\section*{Quadrupolar librons in the Pa3 structure}

\subsection*{1. Model and conventions}

Solid CO$_2$ at zero pressure is modelled as a Pa3 crystal of rigid linear molecules. A libron is a quantum of the small swinging motion of the molecular axes. The premises are:

\begin{itemize}
\item Nuclei move classically and harmonically about a static lattice with cubic lattice constant $a$.
\item The part of the energy that depends on orientation is the coupling of point quadrupoles. All other forces depend on the distances between molecular centres alone.
\item The quadrupole moment is $Q=\int\rho\,(3z^2-r^2)/2\,d^3r$, with $z$ along the unit axis vector $\mathbf n$. $Q$ and the moment of inertia $I$ are fixed molecular constants.
\end{itemize}

The four molecules of the cell, $s=0,\dots,3$, sit at $a\,\mathbf r_s$ with axes $D_s\mathbf e$, where $\mathbf e=(1,1,1)/\sqrt3$ and
\begin{equation}
\begin{aligned}
\mathbf r_0&=(0,0,0), & D_0&=1,\\
\mathbf r_1&=(0,\tfrac12,\tfrac12), & D_1&=\mathrm{diag}(-1,1,-1),\\
\mathbf r_2&=(\tfrac12,0,\tfrac12), & D_2&=\mathrm{diag}(-1,-1,1),\\
\mathbf r_3&=(\tfrac12,\tfrac12,0), & D_3&=\mathrm{diag}(1,-1,-1).
\end{aligned}
\end{equation}
The $D_s$ form a group. Write $D_sD_t=D_{st}$; then $\mathbf r_{st}-\mathbf r_s$ equals $\mathbf r_t$ up to signs of components and lattice vectors.

\subsection*{2. Mode count at $k=0$}

The point group is $T_h$, and each site has a threefold axis along the molecule and an inversion centre. The identity and the inversion leave all four sublattices in place, a threefold operation (with or without inversion) leaves one, and twofold rotations and mirrors leave none.

A libration is a rotation vector perpendicular to the axis. It has two components, is even under inversion, and has trace $2\cos(2\pi/3)=-1$ under a threefold rotation. On the rotation subgroup $T$ of 12 elements the characters are therefore $8$ for the identity, $-1$ for each of the eight threefold rotations and $0$ for the three twofold ones. Projection gives
\begin{equation}
n_A=\frac{8-8}{12}=0,\qquad n_E=\frac{8+4}{12}=1,\qquad n_T=\frac{3\cdot8}{12}=2 ,
\end{equation}
where $E$ is the pair of conjugate one-dimensional representations. The librons are $E_g+2T_g$.

Translations are odd under inversion. Their characters on $T$ are $12$, $0$ and $0$, since $1+2\cos(2\pi/3)=0$. This gives $A_u+E_u+3T_u$. One $T_u$ is the uniform displacement, so the optical translations are $A_u+E_u+2T_u$.

Inversion thus forbids any harmonic coupling between librations and translations at $k=0$, and the centres can be held fixed below.

\subsection*{3. Energy of the cell}

A neutral, axially symmetric molecule without dipole has second moments $M_\parallel$ along and $M_\perp$ across its axis, and $Q=M_\parallel-M_\perp$. Because $\nabla^2\phi=0$, its energy in an outside potential $\phi$ is $\tfrac12Q(\mathbf n\cdot\nabla)^2\phi$ at quadrupole order. The same expansion applied to the source gives, for two molecules,
\begin{equation}
u=\frac{Q^2}{4}\,(\mathbf n\cdot\nabla)^2(\mathbf n'\cdot\nabla)^2\,\frac{1}{4\pi\varepsilon_0R}.
\end{equation}

Measure lengths in $a$ and set $K=Q^2/(4\pi\varepsilon_0a^5)$. Summing over the lattice points $\mathbf R$ that join two sublattices gives tensors
\begin{equation}
F^{(t)}_{abcd}=\sum_{\mathbf R\in\mathbf r_t+\mathbb Z^3}{}^{\!\!\!\!\!\prime}\;\partial_a\partial_b\partial_c\partial_d\frac1R ,
\end{equation}
where the prime omits $\mathbf R=0$. The terms fall off as $R^{-5}$, so the sums converge absolutely.

Each point set is unchanged when one coordinate changes sign, so indices must occur in pairs. Since $1/R$ is harmonic, every trace vanishes. For $t=0$ cubic symmetry leaves one number $A$:
\begin{equation}
F_{xxxx}=A,\qquad F_{xxyy}=-\tfrac12A ,
\end{equation}
and likewise for the other axes. For $t=1$ the $y$ and $z$ axes are equivalent, which leaves two numbers:
\begin{equation}
\begin{gathered}
F_{xxxx}=p,\qquad F_{yyyy}=F_{zzzz}=q,\\
F_{xxyy}=F_{xxzz}=-\tfrac12p,\qquad F_{yyzz}=\tfrac12p-q .
\end{gathered}
\end{equation}
The cases $t=2,3$ follow by the cyclic change $x\to y\to z\to x$, which also carries $D_1\to D_2\to D_3$.

Let the actual axis of molecule $s$ be $D_s\mathbf m_s$. The energy per cell, with a factor $\tfrac12$ against double counting, is
\begin{equation}
W=\frac K8\sum_s\sum_{t=0}^{3}\Phi_t(\mathbf m_s,\mathbf m_{st}),
\end{equation}
\begin{equation}
\begin{aligned}
\Phi_t(\mathbf m,\mathbf m')={}&\sum_aF^{(t)}_{aaaa}m_a^2m_a'^2\\
&+\sum_{a<b}F^{(t)}_{aabb}\left(m_a^2m_b'^2+m_b^2m_a'^2+4\sigma_{ab}m_am_bm'_am'_b\right).
\end{aligned}
\end{equation}
Here $\sigma_{ab}$ is the product of the diagonal elements $a$ and $b$ of $D_t$. For $t=1$, $\sigma_{xz}=1$ and $\sigma_{xy}=\sigma_{yz}=-1$.

\subsection*{4. Harmonic expansion}

The torque on a molecule in the undisturbed crystal is perpendicular to its axis and unchanged by the threefold rotation about that axis, so it vanishes. Terms linear in the tilts are absent.

The twofold screw operations of the crystal permute the sublattices, so a normal pattern carries signs $\chi_s=\pm1$ that multiply like the $D_s$:
\begin{equation}
\mathbf m_s=\mathbf e\left(1-\tfrac12v\right)+\chi_s\boldsymbol\eta,\qquad \eta_x+\eta_y+\eta_z=0,\qquad v=|\boldsymbol\eta|^2 .
\end{equation}
All $\chi_s=1$ gives the two $E_g$ partners. The three other sign sets have one $+$ and two $-$ among $\chi_1,\chi_2,\chi_3$. They are related by the threefold rotation, and each contains one partner of both $T_g$ triplets.

In $\Phi_t$ the relative sign is $\chi=\chi_t$. With $c$ the third axis, the sum rule on $\boldsymbol\eta$ gives $(\eta_a+\eta_b)^2=\eta_c^2$ and $\eta_a\eta_b=\eta_c^2-v/2$. The second-order parts, multiplied by 3, are
\begin{equation}
\begin{aligned}
m_a^2m_a'^2&:\ -\tfrac23v+(2+4\chi)\eta_a^2,\\
m_a^2m_b'^2+m_b^2m_a'^2&:\ \left(\tfrac23-4\chi\right)v+(8\chi-2)\eta_c^2,\\
4m_am_bm'_am'_b&:\ -\tfrac{20}3v+(8+4\chi)\eta_c^2 .
\end{aligned}
\end{equation}
Inserting the coefficients for $t=1$ yields
\begin{equation}
\begin{aligned}
3\Phi_1^{(2)}={}&p\left[\left(\tfrac73+2\chi\right)v+(6\chi-3)\eta_x^2-(6\chi+3)\eta_y^2+(5-2\chi)\eta_z^2\right]\\
&+q\left[\left(8\chi-\tfrac{20}3\right)v+8(1-\chi)\eta_x^2\right],
\end{aligned}
\end{equation}
and for $t=0$, where $\chi=1$ and all $\sigma_{ab}=1$, $3\Phi_0^{(2)}=10Av$.

Let $\Lambda$ be the sum of $3\Phi_t^{(2)}$ over $t$, and let $\lambda$ be an eigenvalue of this quadratic form. The four molecules contribute equally, so $W^{(2)}=K\lambda v/6$. The kinetic energy is $4\cdot\tfrac12I|\dot{\boldsymbol\eta}|^2$ at the same order. The equation of motion $4I\ddot{\boldsymbol\eta}=-(K\lambda/3)\boldsymbol\eta$ gives
\begin{equation}
\omega^2=\frac{\lambda}{12}\,\frac KI=c\,\frac{Q^2}{4\pi\varepsilon_0\,I\,a^5},\qquad c=\frac{\lambda}{12}.
\end{equation}

\subsection*{5. The three frequencies}

\paragraph{$E_g$.} With $\chi=1$ throughout, the cyclic sum turns each $\eta_a^2$ into $v$, so $\Lambda=(10A+10p+4q)v$ and
\begin{equation}
c_E=\frac{5A+5p+2q}{6}.
\end{equation}

\paragraph{$T_g$.} Take $\chi_1=1$, $\chi_2=\chi_3=-1$. Adding the three terms gives
\begin{equation}
\begin{aligned}
\Lambda={}&(10A+8p-12q)v\\
&+(10p-16q)\eta_x^2-14p\,\eta_y^2-6p\,\eta_z^2 .
\end{aligned}
\end{equation}
A form $\sum_aw_a\eta_a^2$ restricted to $\sum_a\eta_a=0$ is stationary at fixed $v$ when $(w_a-\mu)\eta_a$ is the same for all $a$. For distinct $w_a$ this requires $\sum_a1/(w_a-\mu)=0$, or
\begin{equation}
3\mu^2-2\mu\sum_aw_a+\sum_{a<b}w_aw_b=0 .
\end{equation}
Here $\sum_aw_a=-10p-16q$, and solving the quadratic gives
\begin{equation}
\mu_\pm=\frac{-10p-16q\pm8\sqrt{7p^2-10pq+4q^2}}{3}.
\end{equation}
Adding the coefficient of $v$ and dividing by 12 leads to
\begin{equation}
c_{T\pm}=\frac{15A+7p-26q\pm4\sqrt{7p^2-10pq+4q^2}}{18}.
\end{equation}

\subsection*{6. The lattice sums}

The Fourier transform of $1/R$ over a plane at distance $d$ is $(2\pi/g)e^{-gd}$. Let $h,k$ run over all integers except $h=k=0$, with $g=2\pi\sqrt{h^2+k^2}$.

For $p$ and $q$, cut the points $(l,m+\tfrac12,n+\tfrac12)$ into planes of constant $y$. Poisson summation brings a sign $(-1)^k$ from the shift along $z$. The derivatives $\partial_x^4$ and $\partial_z^4$ become $(2\pi h)^4$ and $(2\pi k)^4$, and the $g=0$ term vanishes. Summing the geometric series over planes,
\begin{equation}
\begin{aligned}
p&=2\pi\sum_{h,k}\frac{(-1)^k(2\pi h)^4}{g\sinh(g/2)},\\
q&=2\pi\sum_{h,k}\frac{(-1)^k(2\pi k)^4}{g\sinh(g/2)} .
\end{aligned}
\end{equation}

For $A$, use planes of constant $x$. The plane through the origin is summed directly, with $\partial_x^4R^{-1}=9/\rho^5$ at $x=0$, where $\rho$ is the distance in the plane. Jacobi's two-square theorem gives $\sum'\rho^{-5}=4\zeta(\tfrac52)\beta(\tfrac52)$ with $\beta(s)=\sum_{j\ge0}(-1)^j(2j+1)^{-s}$. Hence
\begin{equation}
A=36\,\zeta(\tfrac52)\,\beta(\tfrac52)+4\pi\sum_{h,k}\frac{g^3}{e^g-1}.
\end{equation}

The values are $A=$ 74.6, $p=$ 195 and $q=$ −225. Since $p>0>q$, the three $w_a$ are distinct, as required. The mode constants follow:
\begin{itemize}
\item $E_g$: $c_E=$ 150
\item lower $T_g$: $c_{T-}=$ 251
\item upper $T_g$: $c_{T+}=$ 675
\end{itemize}
All three are positive, so the structure is stable against every uniform pattern of small tilts. The frequency ratios to $E_g$ are 1.30 and 2.12. They contain neither $Q$, $I$ nor $a$.

\subsection*{7. Grueneisen parameter}

Under uniform compression the mode constants stay fixed and $V=a^3$, so $\omega\propto a^{-5/2}=V^{-5/6}$ and
\begin{equation}
\gamma=-\frac{d\ln\omega}{d\ln V}=\frac56
\end{equation}
for each of the three librons. The optical translations also depend on the centre-to-centre forces, so this scaling is not derived for them.

\subsection*{8. Numerical illustration: a model of solid CO$_2$}

The oxygen mass is 15.995 amu. The remaining inputs are assumed model parameters: a carbon--oxygen distance $d=$ 1.16 Å, a quadrupole moment of magnitude $|Q|/e=$ 0.9 Å$^2$ with $e$ the elementary charge, and a zero-pressure lattice constant $a=$ 5.6 Å.

With carbon at the centre of mass, $I=2m_{\mathrm O}d^2=$ 43.0 amu Å$^2$. The energy scale is $K=$ 2.12 meV. Inserting these in $\omega=\sqrt{cK/I}$ gives:

\begin{center}
\begin{tabular}{lcc}
Mode & $\omega/(2\pi c_0)$ (cm$^{-1}$) & $\hbar\omega$ (meV)\\
\hline
$E_g$ & 44.7 & 5.55\\
lower $T_g$ & 58.0 & 7.19\\
upper $T_g$ & 95.0 & 11.8
\end{tabular}
\end{center}

Here $c_0$ is the speed of light. These frequencies belong to the model with the assumed $Q$, $d$ and $a$.

The lattice constant $a$ is varied in the figure, which shows the three libron wavenumbers with $|Q|/e=$ 0.9 Å$^2$ and $d=$ 1.16 Å held fixed; the vertical line marks the assumed $a$. All three rise as the crystal is compressed, and the gaps between them widen while their ratios stay the same.

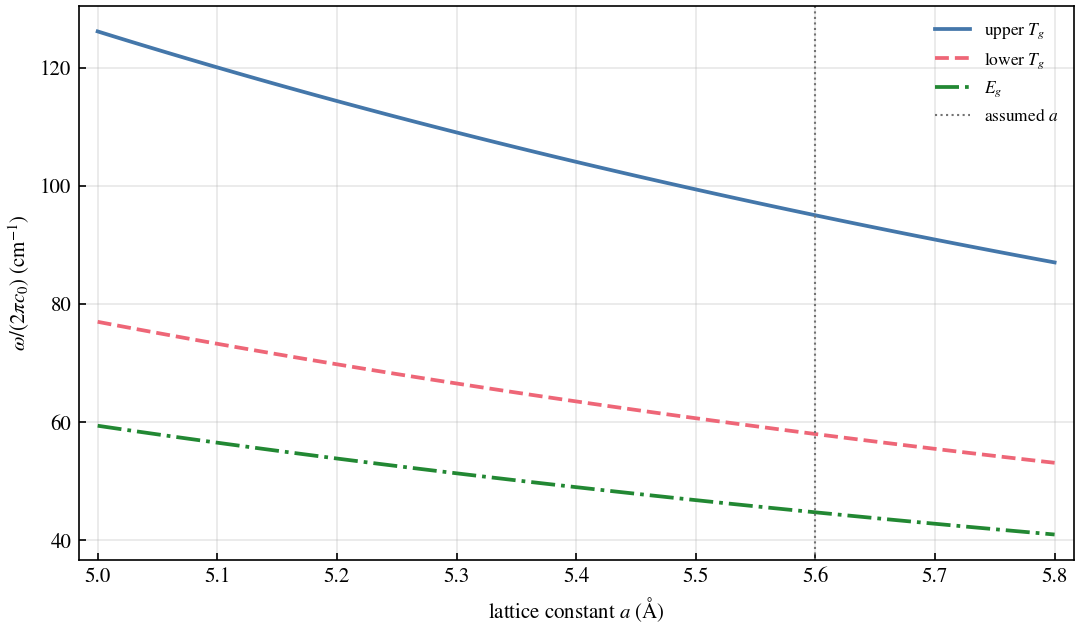

